# Exchange and the shape-consistent potential at the origin

## 1. Inverting the radial equation

We use Hartree atomic units, with lengths in bohr, and convert final energies to eV. Silicon is described as a core of charge $Q$ = 4 carrying the valence configuration $3s^2 3p^2$. An orbital is written $\chi_l(r)Y_{lm}/r$ with $\int_0^\infty\chi_l^2\,dr=1$, and the labels $s$ and $p$ stand for $l=0$ and $l=1$.

A shape-consistent pseudo-orbital $\chi_l$ is positive for $r>0$, coincides beyond a matching radius with the valence orbital of an all-electron reference atom, and keeps that orbital's energy $\varepsilon_l$. Any relativistic effects in the reference enter through $\chi_l$ and $\varepsilon_l$. The pseudo-orbital itself is required to obey the nonrelativistic equation

$$\left[-\frac12\frac{d^2}{dr^2}+\frac{l(l+1)}{2r^2}-\frac Qr+U_l(r)+W_{\rm val}\right]\chi_l=\varepsilon_l\chi_l .\tag{1}$$

Here $W_{\rm val}$ is the interaction with the other valence electrons, built from the pseudo-orbitals, and $U_l$ is the unknown effective core potential.

> **Predict.** Which property of $\chi_l$ lets you solve (1) for $U_l$ at every $r>0$?

It has no nodes, so we can divide by it:

$$U_l=\varepsilon_l+\frac{\chi_l''}{2\chi_l}-\frac{l(l+1)}{2r^2}+\frac Qr-\frac{W_{\rm val}\chi_l}{\chi_l}.\tag{2}$$

The total potential of the core in channel $l$ is $V_l=U_l-Q/r$.

## 2. Where the assumption enters

Let the pseudo-orbital have the expansion

$$\chi_l=A_l\,r^{n}\,(1+c_1r+c_2r^2+c_3r^3+\dots),\qquad A_l>0,\quad n\ge1 .$$

The power and the coefficients may differ between channels, and we write $n_s$ and $n_p$ when both powers are needed. Differentiating twice and dividing gives

$$\frac{\chi_l''}{2\chi_l}=\frac{n(n-1)}{2r^2}+\frac{nc_1}{r}+O(1).$$

> **Predict.** What must you know about the last term of (2) before you can name the leading singularity of $U_l$?

You must know how fast it can grow as $r\to0$, since its denominator vanishes there. The following assumption settles the question.

**Locality assumption.** The valence operator multiplies the orbital by a bounded potential: $W_{\rm val}\chi_l=w_l(r)\chi_l$.

The orbital then cancels from the quotient, whatever its power, and

$$U_l=\frac{n(n-1)-l(l+1)}{2r^2}+\frac{Q+nc_1}{r}+O(1).\tag{3}$$

For $V_l$ to be finite, both of its singular terms must vanish. This requires $c_1=0$ and $n=l+1$, since the other root, $n=-l$, violates $n\ge1$. If in addition $w_l=w_l(0)+O(r^2)$, the next two orders are

$$V_l=\varepsilon_l-w_l(0)+(2n+1)c_2+3(n+1)c_3\,r+O(r^2),\tag{4}$$

so the slope at the origin is zero when $c_3=0$.

An analytic function that is finite and flat at the origin and has the tail $-Q/r$ is

$$f(r)=-\frac Qr+\frac Qr\,e^{-ar^2}+Qar\,e^{-br^2},\qquad a,b>0 .$$

> **Predict.** The second term cancels the Coulomb pole. What does the third term cancel?

The first two terms sum to $-Qar+\tfrac12Qa^2r^3+O(r^5)$, which has a slope. The third is $Qar-Qabr^3+O(r^5)$ and removes it:

$$f(r)=Qa\left(\frac a2-b\right)r^3+O(r^5).\tag{5}$$

Thus $f$ is finite with zero slope at $r=0$, and its value there is zero. Adding Gaussians to $f$ supplies the value $V_l(0)$ without restoring a slope.

Equation (5) is algebra and does not involve $W_{\rm val}$. The locality assumption enters in (3) and (4), and through (4) in the claim that the inverted potential can be matched at the origin by $f$ plus Gaussians.

## 3. Dropping the assumption

We now take $W_{\rm val}$ to be the Hartree–Fock operator for the configuration average of $3s^23p^2$. For subshells $i$ and $j$ define

$$y^k_{ij}(r)=\int_0^\infty\frac{r_<^k}{r_>^{k+1}}\,\chi_i(r')\chi_j(r')\,dr',$$

where $r_<$ and $r_>$ are the smaller and the larger of $r$ and $r'$. The Slater integrals are

$$F^k_{ij}=\int_0^\infty\chi_i^2\,y^k_{jj}\,dr,\qquad G^1=\int_0^\infty\chi_s\chi_p\,y^1_{sp}\,dr .$$

The four electrons form one $ss$ pair, one $pp$ pair and four $sp$ pairs. Slater's formula for the average over all determinants of a configuration gives their repulsion energy as

$$E_{\rm val}=F^0_{ss}+\left(F^0_{pp}-\tfrac2{25}F^2_{pp}\right)+4\left(F^0_{sp}-\tfrac16G^1\right).$$

> **Predict.** Vary this energy with respect to $\chi_s$. Which term gives a contribution that does not carry $\chi_s(r)$ as a factor?

It is the exchange integral $G^1$. The functional derivatives are

$$\frac{\delta F^k_{ii}}{\delta\chi_i}=4y^k_{ii}\chi_i,\qquad \frac{\delta F^0_{sp}}{\delta\chi_s}=2y^0_{pp}\chi_s,\qquad \frac{\delta G^1}{\delta\chi_s}=2y^1_{sp}\chi_p,$$

and the last two also hold with $s$ and $p$ interchanged. Each subshell holds two electrons, so varying its one-electron energy gives four times the one-electron operator acting on $\chi_l$. Dividing the whole variation by 4 brings it to the form (1). With the abbreviation $y=y^1_{sp}$,

$$W_{\rm val}\chi_s=w_s\chi_s-\tfrac13\,y\,\chi_p,\qquad w_s=y^0_{ss}+2y^0_{pp},$$

$$W_{\rm val}\chi_p=w_p\chi_p-\tfrac13\,y\,\chi_s,\qquad w_p=2y^0_{ss}+y^0_{pp}-\tfrac2{25}y^2_{pp}.$$

The functions $w_l$ satisfy the locality assumption. The kernel $r_<^k/r_>^{k+1}$ cannot exceed $1/r'$, so $0\le y^k_{ii}\le\langle1/r\rangle_i$, and this mean value is finite for $n\ge1$. For $n=l+1$, splitting the integrals at $r'=r$ gives $y^0_{ii}=\langle1/r\rangle_i+O(r^2)$ and $y^2_{pp}=O(r^2)$, as (4) requires.

Let $U_l^{(0)}$ and $V_l^{(0)}$ be the potentials obtained from (2) with $w_l$ in place of $W_{\rm val}$. Equation (2) is linear in $W_{\rm val}$, so at fixed pseudo-orbitals and orbital energies $U_l=U_l^{(0)}+\Delta U_l$, with

$$\Delta U_s=\frac y3\,\frac{\chi_p}{\chi_s},\qquad \Delta U_p=\frac y3\,\frac{\chi_s}{\chi_p}.\tag{6}$$

Both corrections are positive for $r>0$, because both orbitals are. Exchange lowers the valence term, and the core potential must rise by the same amount to keep the orbital unchanged.

## 4. The first correction at the origin

> **Predict.** Equation (6) contains the ratio of two different orbitals. Can it diverge? Find the behaviour of $y$ before you answer.

Split the integral for $y$ at $r'=r$:

$$y(r)=\frac1{r^2}\int_0^r r'\chi_s\chi_p\,dr'+r\int_r^\infty\frac{\chi_s\chi_p}{r'^2}\,dr'.\tag{7}$$

Near the origin $\chi_s\chi_p\simeq A_sA_pr^N$, with $N=n_s+n_p\ge2$. The integral

$$M=\int_0^\infty\frac{\chi_s\chi_p}{r^2}\,dr$$

therefore converges, and it is positive. The first term of (7) begins as $A_sA_pr^N/(N+2)$, and the second as $Mr-A_sA_pr^N/(N-1)$. Their sum is

$$y=Mr-\frac{3A_sA_p}{(N+2)(N-1)}\,r^N+O(r^{N+1}).$$

The leading power of $y$ is thus 1 for any allowed $n_s$ and $n_p$. With $d=n_p-n_s$, the first corrections are

$$\boxed{\;\Delta U_s\simeq\frac M3\,\frac{A_p}{A_s}\,r^{1+d},\qquad \Delta U_p\simeq\frac M3\,\frac{A_s}{A_p}\,r^{1-d}\;}\tag{8}$$

The coefficient $M$ is an integral over all radii. The behaviour of one channel at the origin now depends on the other channel's orbital, including its outer part.

| $d$ | $\Delta U_s\propto$ | $\Delta U_p\propto$ | Effect on $U_p$ |
|---|---|---|---|
| 0 | $r$ | $r$ | a linear term is added |
| 1 | $r^2$ | constant | the constant term shifts |
| 2 | $r^3$ | $1/r$ | the $1/r$ coefficient in (3) changes |
| 3 | $r^4$ | $1/r^2$ | the $1/r^2$ coefficient in (3) changes |
| 4 | $r^5$ | $1/r^3$ | exchange is the leading singularity |

Negative $d$ interchanges the roles of the two channels. Since $M>0$, the limit

$$\lim_{r\to0}r^2U_l=\tfrac12\left[n(n-1)-l(l+1)\right]$$

holds in both channels when $|d|<3$ and fails in one of them when $|d|\ge3$.

> **Predict.** Take the orbitals that made $V_l^{(0)}$ finite and flat: $n_s=1$, $n_p=2$, and $c_1=c_3=0$ in both. Does exchange spoil either property?

It spoils neither. Here $N=3$, so $y=Mr+O(r^3)$, and the ratio $\chi_s/\chi_p$ equals $(A_s/A_p)\,r^{-1}[1+O(r^2)]$. Hence $\Delta U_s=O(r^2)$, while $\Delta U_p$ is a positive constant plus $O(r^2)$. The form $f$ plus Gaussians can still match the value and slope of each $V_l$, but $V_p(0)$ is raised.

## 5. Size for model Si 3s and 3p pseudo-orbitals

We model the two pseudo-orbitals at all radii by

$$\chi_l=A_l\,r^{n}e^{-r^2/2\sigma^2},\qquad A_l^2=\frac{2}{\Gamma(n+\frac12)\,\sigma^{2n+1}},$$

with an assumed common width $\sigma$ = 2 bohr and an assumed orbital energy $\varepsilon_p$ = −0.3 hartree. All the sizes that follow belong to this model.

For $n_s=1$ and $n_p=2$, with $x=r/\sigma$,

$$A_s^2=\frac4{\sqrt\pi\,\sigma^3},\qquad A_p^2=\frac8{3\sqrt\pi\,\sigma^5},\qquad \frac{\chi_p}{\chi_s}=\sqrt{\frac23}\;x .$$

Equation (7) needs two integrals:

$$\int_0^xt^4e^{-t^2}dt=\frac{3\sqrt\pi}8\operatorname{erf}x-\left(\frac{x^3}2+\frac{3x}4\right)e^{-x^2},\qquad \int_x^\infty te^{-t^2}dt=\frac12e^{-x^2}.$$

Divide the first by $x^2$, multiply the second by $x$, and add. The terms in $xe^{-x^2}$ cancel, and the prefactor $A_sA_p\sigma^3$ gives

$$y=\sqrt{\frac32}\,\frac{g(x)}\sigma,\qquad g(x)=\frac1{x^2}\left(\operatorname{erf}x-\frac{2x}{\sqrt\pi}e^{-x^2}\right)=\frac{4x}{3\sqrt\pi}\left(1-\frac35x^2+\dots\right).$$

Substitution in (6) yields

$$\Delta U_s=\frac{x\,g(x)}{3\sigma}=\frac{4x^2}{9\sqrt\pi\,\sigma}+\dots,\qquad \Delta U_p=\frac{g(x)}{2\sigma x}=\frac2{3\sqrt\pi\,\sigma}\left(1-\frac35x^2+\dots\right).\tag{9}$$

The closed forms give these values:

| $r$ (bohr) | $\Delta U_s$ (eV) | $\Delta U_p$ (eV) |
|---|---|---|
| 0 | 0 | 5.12 |
| 0.5 | 0.205 | 4.93 |
| 1 | 0.736 | 4.41 |
| 2 | 1.94 | 2.91 |

> **Predict.** Compare $\Delta U_p(0)$ with the local valence potential $w_p(0)$. Does their ratio depend on $\sigma$?

It does not, because both are Coulomb integrals that scale as $1/\sigma$. The mean inverse radii are $\langle1/r\rangle_s=2/(\sqrt\pi\,\sigma)$ and $\langle1/r\rangle_p=4/(3\sqrt\pi\,\sigma)$, so

$$w_p(0)=2\langle1/r\rangle_s+\langle1/r\rangle_p=\frac{16}{3\sqrt\pi\,\sigma},\qquad \frac{\Delta U_p(0)}{w_p(0)}=\frac18 .$$

Exchange between the subshells cancels one eighth of the local valence repulsion at the origin, which is 40.9 eV. With $n=2$ and $c_2=-1/(2\sigma^2)$, equation (4) gives

$$V_p^{(0)}(0)=\varepsilon_p-\frac5{2\sigma^2}-w_p(0).$$

This is −66.1 eV. The correction raises it to −61.0 eV, reducing the depth at the origin by 7.7 per cent. By (9), one added Gaussian $Be^{-\eta r^2}$ reproduces $\Delta U_p$ through order $r^2$. Its height is $B=\Delta U_p(0)$ = 0.188 hartree, and its exponent is $\eta=3/(5\sigma^2)$ = 0.15 bohr$^{-2}$.

How far from the origin does this one Gaussian follow the exchange correction? The figure compares it with the closed forms (9) for $n_s=1$, $n_p=2$ and $\sigma$ = 2 bohr: it stays close to $\Delta U_p$ out to about $r=\sigma$ and then falls off too quickly. The correction $\Delta U_s$ instead rises from zero, crosses $\Delta U_p$ at $r$ = 2.45 bohr, where the two orbitals are equal, and is the larger of the two beyond that radius.

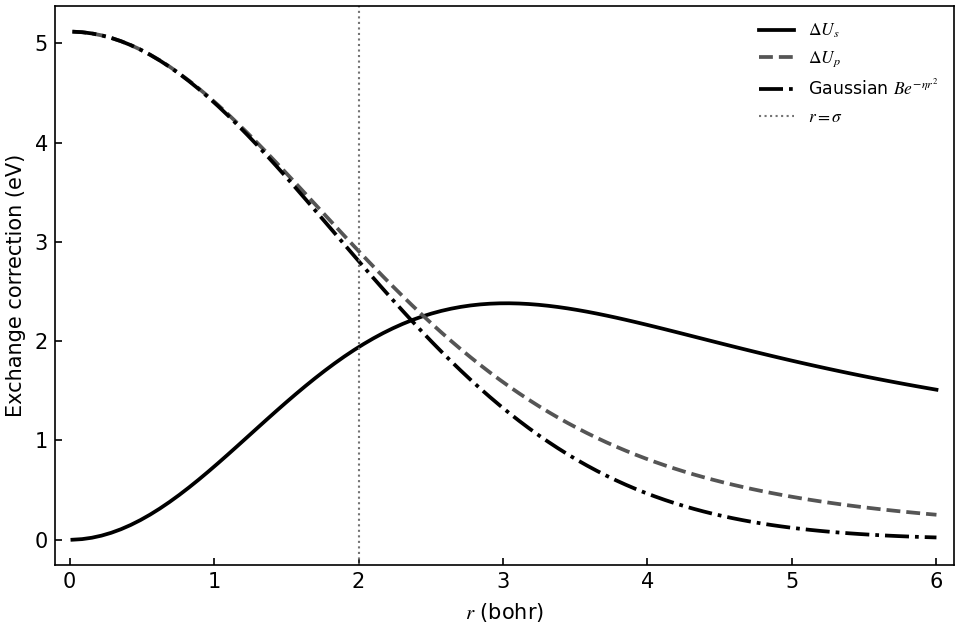

> **Predict.** The $s$ correction vanishes at the origin and the $p$ correction does not. Which has the larger expectation value in its own orbital?

They are equal. Multiplying either expression in (6) by $\chi_l^2$ gives the same integrand, $\frac13y\chi_s\chi_p$, so $\langle\Delta U_s\rangle=\langle\Delta U_p\rangle=G^1/3$. In the model,

$$G^1=\frac4{\sqrt\pi\,\sigma}\int_0^\infty x^3e^{-x^2}g(x)\,dx=\frac4{\sqrt\pi\,\sigma}\left(\frac1{2\sqrt2}-\frac1{4\sqrt2}\right)=\frac1{\sqrt{2\pi}\,\sigma}.$$

Suppose $U_l^{(0)}$ is used in (1) together with the full Hartree–Fock operator, with the orbitals held fixed. The expectation value of the operator on the left then lies below $\varepsilon_l$ by $G^1/3$, which is 1.81 eV in both channels.

## 6. Size when the correction is singular

Keep $n_s=1$ and the same $\sigma$, but let the model $3p$ orbital start with a higher power $n_p=m$. Then $M=\frac12A_sA_p\,\sigma^m\,\Gamma(m/2)$. The factor $A_p$ cancels in (8), leaving

$$\Delta U_p\simeq\frac{2\,\Gamma(m/2)}{3\sqrt\pi}\,\sigma^{m-3}\,r^{2-m}.$$

> **Predict.** Evaluate this for $m=3$ and $m=4$. Which coefficient of (3) changes in each case?

For $m=3$ the correction is $1/(3r)$, independent of $\sigma$. The model orbitals have $c_1=0$, so

$$U_p=\frac2{r^2}+\frac{Q+\frac13}{r}+O(1).$$

The inverse-square term is unchanged, and the $1/r$ coefficient grows by one twelfth for the silicon core.

For $m=4$ the correction has the same power as the leading term of (3):

$$\lim_{r\to0}r^2U_p=5+\frac{2\sigma}{3\sqrt\pi}.$$

The locality assumption gives the coefficient 5. With exchange between the $3s$ and $3p$ subshells it becomes 5.75, an increase of 15 per cent.